\section*{Comments on the power spectrum of a growing buffer layer}

\paragraph{1. What the height and the spectrum mean.}
Let $h(\mathbf x,t)$ be the surface height measured from a plane that rises at the mean growth rate $v$. The surface is a square of side $L$ and area $A=L^2$ with periodic boundary conditions. The premise is a linear, isotropic growth law with noise,
\begin{equation}
\frac{\partial h}{\partial t}=\nu\nabla^2h-\kappa\nabla^4h+\eta ,
\label{eq:growth}
\end{equation}
where $\nu$ and $\kappa$ are constants during growth. The noise has zero mean, is independent of the starting surface, and obeys
\begin{equation}
\langle\eta(\mathbf x,t)\,\eta(\mathbf x',t')\rangle=2D\,\delta^2(\mathbf x-\mathbf x')\,\delta(t-t'),\qquad D>0 .
\label{eq:noise}
\end{equation}
The Fourier convention is
\begin{equation}
h_{\mathbf q}(t)=\frac{1}{\sqrt A}\int_A h(\mathbf x,t)\,e^{-i\mathbf q\cdot\mathbf x}\,d^2x,
\qquad S(\mathbf q,t)=\langle|h_{\mathbf q}(t)|^2\rangle ,
\label{eq:conv}
\end{equation}
with wavelength $\Lambda=2\pi/q$. In this convention $S$ has the dimension length$^4$, $D$ has length$^4$/time, and the mean square height is $A^{-1}\sum_{\mathbf q}S$. As $L\to\infty$ the sum becomes $\int S\,d^2q/(2\pi)^2$.

\paragraph{2. Why each wavelength evolves alone.}
Acting on $e^{i\mathbf q\cdot\mathbf x}$, the operator $\nabla^2$ gives $-q^2$ and $\nabla^4$ gives $+q^4$. Both terms of \eqref{eq:growth} are therefore diagonal in the Fourier basis:
\begin{equation}
\frac{dh_{\mathbf q}}{dt}=-G(q)\,h_{\mathbf q}+\eta_{\mathbf q},\qquad G(q)=\nu q^2+\kappa q^4 .
\label{eq:mode}
\end{equation}
The minus sign before $\kappa\nabla^4h$ is what makes a positive $\kappa$ contribute to decay. The rate $G$ belongs to the amplitude, so the power of a mode without noise decays at the rate $2G$.

\paragraph{3. Why the area drops out of the noise.}
Transforming \eqref{eq:noise} with the convention \eqref{eq:conv} gives
\begin{equation}
\langle\eta_{\mathbf q}(t)\,\eta^*_{\mathbf q}(t')\rangle
=\frac{2D}{A}\,\delta(t-t')\int_A d^2x
=2D\,\delta(t-t') .
\label{eq:modenoise}
\end{equation}
The spatial delta function sets $\mathbf x=\mathbf x'$, so the phases cancel and the remaining integral is $A$. The prefactor $1/\sqrt A$ in \eqref{eq:conv} was chosen for this cancellation. Every mode receives the same noise power, whatever its wavelength.

\paragraph{4. Where $D$ comes from.}
Suppose that atoms arrive independently with a uniform mean flux $J$, that each one stays and adds a volume $\Omega$, and that this arrival is the sole source of noise. Then $v=\Omega J$. In a cell of area $a$, during a time $\tau$, the number $N$ of arrivals follows a Poisson distribution, whose variance equals its mean $Ja\tau$. The variance of the deposited volume is
\begin{equation}
\Omega^2\left\langle(N-\langle N\rangle)^2\right\rangle=\Omega^2Ja\tau=\Omega v\,a\tau .
\end{equation}
Integrating $\eta$ over the same cell and time, \eqref{eq:noise} gives the variance $2D\,a\tau$. Equating the two yields
\begin{equation}
2D=\Omega v .
\label{eq:shot}
\end{equation}
Arrivals in disjoint cells or disjoint time intervals are independent, which is the content of the delta functions. A Gaussian distribution is not needed, since $S$ involves second moments alone.

\paragraph{5. The step from amplitude to power.}
Multiplying \eqref{eq:mode} by $e^{Gt}$ and integrating from $0$ to $t$ gives
\begin{equation}
h_{\mathbf q}(t)=h_{\mathbf q}(0)\,e^{-Gt}+\int_0^t e^{-G(t-s)}\,\eta_{\mathbf q}(s)\,ds .
\label{eq:amp}
\end{equation}
In the average of $|h_{\mathbf q}(t)|^2$ the cross terms contain $\langle h^*_{\mathbf q}(0)\,\eta_{\mathbf q}(s)\rangle$ and its complex conjugate. The noise is independent of the starting surface and has zero mean, so both vanish. The square of the noise integral is a double integral, which \eqref{eq:modenoise} reduces to a single one:
\begin{equation}
2D\int_0^t e^{-2G(t-s)}\,ds=\frac{D}{G}\left(1-e^{-2Gt}\right),\qquad G\neq0 .
\label{eq:noiseint}
\end{equation}
The 2 in $2D$ cancels the 2 in the exponent's rate. With $S_0(\mathbf q)=S(\mathbf q,0)$ the sum of the two contributions is
\begin{equation}
S(\mathbf q,t)=S_0(\mathbf q)\,e^{-2Gt}+\frac{D}{G}\left(1-e^{-2Gt}\right).
\label{eq:result}
\end{equation}

\paragraph{6. The half delta function.}
Differentiating \eqref{eq:result} gives the rate equation
\begin{equation}
\frac{dS}{dt}=2D-2GS .
\label{eq:rate}
\end{equation}
A direct route from \eqref{eq:mode} gives $dS/dt=-2GS+2\,\mathrm{Re}\langle h^*_{\mathbf q}(t)\,\eta_{\mathbf q}(t)\rangle$, and the last average contains a delta function at the endpoint $s=t$ of the integral in \eqref{eq:amp}. Replace $\delta(t-s)$ by a narrow even pulse of unit area. Half of its area lies at $s<t$, so the average tends to $D$ as the pulse narrows, and \eqref{eq:rate} follows again. Counting the full delta function would double the source term.

\paragraph{7. Why the comparison with $D/G$ decides the outcome.}
Call a mode smoothed if $S(\mathbf q,t)<S_0(\mathbf q)$ and roughened if the inequality is reversed. Equation \eqref{eq:result} can be rearranged in two ways:
\begin{align}
S-\frac DG&=\left(S_0-\frac DG\right)e^{-2Gt},\label{eq:dist}\\
S-S_0&=\left(\frac DG-S_0\right)\left(1-e^{-2Gt}\right).\label{eq:change}
\end{align}
Let $G>0$. By \eqref{eq:dist} the distance from $D/G$ keeps its sign and shrinks to zero, so $D/G$ is a floor for a mode that starts above it and a ceiling for one that starts below. By \eqref{eq:change} the sign of the change is the same at every $t>0$. Hence
\begin{equation}
\text{smoothed}\iff S_0(\mathbf q)>\frac{D}{G(q)} .
\label{eq:criterion}
\end{equation}
A mode with $S_0<D/G$ roughens, and one with $S_0=D/G$ keeps its power. The thickness sets how far a mode moves, but not in which direction.

\paragraph{8. The hidden condition $G>0$.}
If $\nu$ and $\kappa$ are positive, $G>0$ for every $q>0$. If $\nu<0<\kappa$, then $G<0$ for $0<q^2<|\nu|/\kappa$. There $D/G$ is negative, so $S_0>D/G$ holds for any starting surface, yet \eqref{eq:rate} gives $dS/dt=2D+2|G|S>0$. Such a mode roughens without approaching a floor, and \eqref{eq:criterion} must not be applied to it. At $G=0$, \eqref{eq:rate} gives $S=S_0+2Dt$. From here on $\nu$ and $\kappa$ are positive.

\paragraph{9. Why the longest waves roughen.}
As $q\to0$, $G\to0$ and the floor $D/G$ grows without bound. If $S_0$ stays below some bound $M$ near $q=0$, every mode there with $G(q)<D/M$ has a floor above its starting power and roughens. The amount is limited, however. For a buffer of mean thickness $H=vt$ put $x=2GH/v$. With \eqref{eq:shot}, equation \eqref{eq:result} becomes
\begin{equation}
S=S_0\,e^{-x}+\Omega H\,\frac{1-e^{-x}}{x}
=S_0\,e^{-x}+\Omega H\int_0^1e^{-xs}\,ds .
\label{eq:thickness}
\end{equation}
The integral is less than 1 for $x>0$, so
\begin{equation}
S-S_0<\Omega H .
\label{eq:bound}
\end{equation}
Both terms of \eqref{eq:thickness} are non-increasing in $x$, and the second decreases strictly. At fixed $H$, $\nu$ and $\kappa$, a smaller growth rate raises $x$ and therefore lowers the final power of every mode with $q>0$, including those that roughen.

\paragraph{10. How thick is thick enough.}
For a mode above its floor, require $S=(1+\epsilon)D/G$ with $0<\epsilon<S_0G/D-1$. Equation \eqref{eq:dist} then gives $e^{-2Gt}=\epsilon/(S_0G/D-1)$, and the thickness is
\begin{equation}
H_\epsilon=\frac{v}{2G}\ln\!\left[\frac{1}{\epsilon}\left(\frac{S_0G}{D}-1\right)\right].
\label{eq:thick}
\end{equation}

\paragraph{11. A starting surface with two band edges.}
Take a statistically homogeneous surface with height correlation $\sigma^2e^{-r^2/\xi^2}$, where $\sigma$ is the rms height and $\xi$ the correlation length. For $L\to\infty$, $S_0$ is the Fourier integral of this correlation. It factorises into two one-dimensional Gaussian integrals, each equal to $\sqrt\pi\,\xi\,e^{-q_i^2\xi^2/4}$, so that
\begin{equation}
S_0(q)=\pi\sigma^2\xi^2e^{-q^2\xi^2/4}.
\label{eq:gauss}
\end{equation}
With $z=q^2\xi^2$ the criterion \eqref{eq:criterion} reads $P(z)>D$, where
\begin{equation}
P(z)=G\,S_0=\pi\sigma^2\left(\nu z+\frac{\kappa z^2}{\xi^2}\right)e^{-z/4}.
\label{eq:P}
\end{equation}
Put $b=\nu\xi^2/\kappa$. Then
\begin{equation}
\frac{d\ln P}{dz}=\frac1z+\frac1{b+z}-\frac14 ,
\end{equation}
which falls strictly from $+\infty$ to $-1/4$ and so has one zero. Clearing denominators gives $z^2+(b-8)z-4b=0$, whose positive root is
\begin{equation}
z_*=\frac{8-b+\sqrt{b^2+64}}{2}.
\label{eq:zstar}
\end{equation}
Thus $P$ rises from zero to a single maximum at $z_*$ and falls back to zero. If $D<P(z_*)$, the equation $P(z)=D$ has two roots, and the buffer smooths the band between them. If $D\ge P(z_*)$, it smooths no wavelength.

\paragraph{12. Numbers for a Ge buffer on a Ge wafer.}
The substrate is at 650 K, the growth rate is 0.1 nm/s and the buffer is 200 nm thick. The model assumes a volume per atom $\Omega=$ 0.02 nm$^3$. It also assumes, at this temperature, $\nu=$ 1 nm$^2$/s and $\kappa=$ 500 nm$^4$/s. The starting surface has the form \eqref{eq:gauss} with assumed $\sigma=$ 0.2 nm and $\xi=$ 50 nm. The results below belong to this model.

Equation \eqref{eq:shot} gives $D=$ 10 \AA$^4$/s. The maximum of $P$ lies at $z_*=$ 6.22, where $P/D=$ 370, so a smoothed band exists. Solving $P(z)=D$ on each side of $z_*$ puts its edges at
\[
\Lambda_{\rm short}=\text{47.6 nm},\qquad
\Lambda_{\rm long}=\text{3520 nm}.
\]
One wavelength below the band, one inside it and one above it give, after the full buffer:

\begin{center}
\begin{tabular}{cccc}
$\Lambda$ (nm) & $D/G$ (nm$^4$) & $S_0G/D$ & $S/S_0$\\
\hline
40 & 0.00304 & 0.0208 & 48.2\\
200 & 0.678 & 250 & 0.00674\\
10000 & 2530 & 0.124 & 1.011
\end{tabular}
\end{center}

The middle wavelength is smoothed, and the other two are roughened, as \eqref{eq:criterion} requires. At the longest wavelength the power rises by 3.50 nm$^4$, below the bound $\Omega H=$ 4 nm$^4$ from \eqref{eq:bound}. At the middle wavelength the final power is still 1.68 times the floor. Bringing it to within a fraction $\epsilon=$ 0.1 above the floor takes, by \eqref{eq:thick}, a buffer of 265 nm. Further growth at the same rate can remove no more than that remaining fraction above $D/G$.

The comparison of $S_0$ with $D/G$ in \eqref{eq:criterion} is plotted here against wavelength, together with the power $S$ after 200 nm of growth at 0.1 nm/s, with $\nu=$ 1 nm$^2$/s, $\kappa=$ 500 nm$^4$/s, $\sigma=$ 0.2 nm and $\xi=$ 50 nm. The curves of $S_0$ and $D/G$ cross at the two band edges, and only between them does the buffer lower the power. Towards short wavelengths $S$ settles on $D/G$, while towards long ones it stays close to $S_0$.

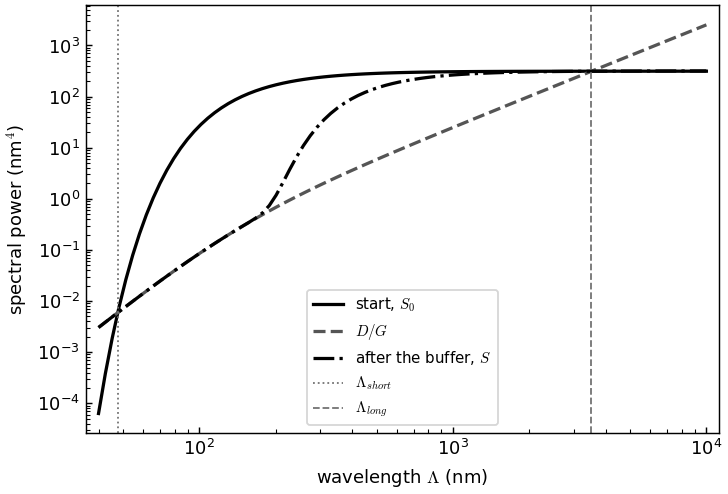

